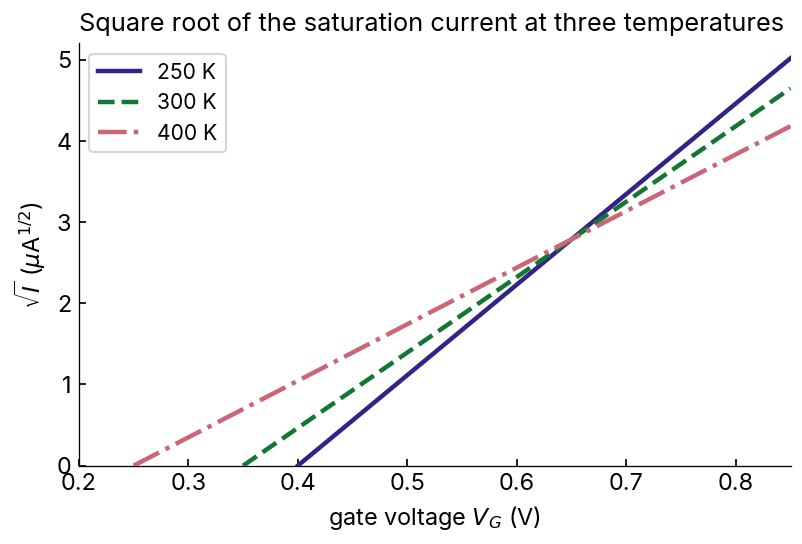

Heat a metal wire and its current–voltage line tilts down, because the electrons scatter more. The line still passes through the origin, so the wire's lines for all temperatures meet where no current flows.

The lines above are for a model n-channel MOSFET in saturation, with $\sqrt I$ plotted against gate voltage. The tilt carries over: hotter lines are flatter, since mobility falls, here as $1/T^2$. But the meeting point has moved up to a finite current. Heating also lowers the threshold voltage, where each line leaves the axis, so a given gate voltage draws more electrons into the channel. At the crossing, the two effects cancel.

That gives you the 350 K line, which isn't drawn. The threshold falls linearly with temperature, so the line starts midway between the green and salmon feet, at 0.30 V. It must also pass through the crossing. Read off that point's voltage $V^*$ and height $h$, then extend the line to 0.85 V:

$$\sqrt I = h\,\frac{0.85-0.30}{V^*-0.30}$$

with voltages in volts. You should get about 4.4, so $I\approx 19\ \mu$A.

In real silicon the mobility exponent need not be 2. The lines then no longer share one crossing, and this construction becomes approximate.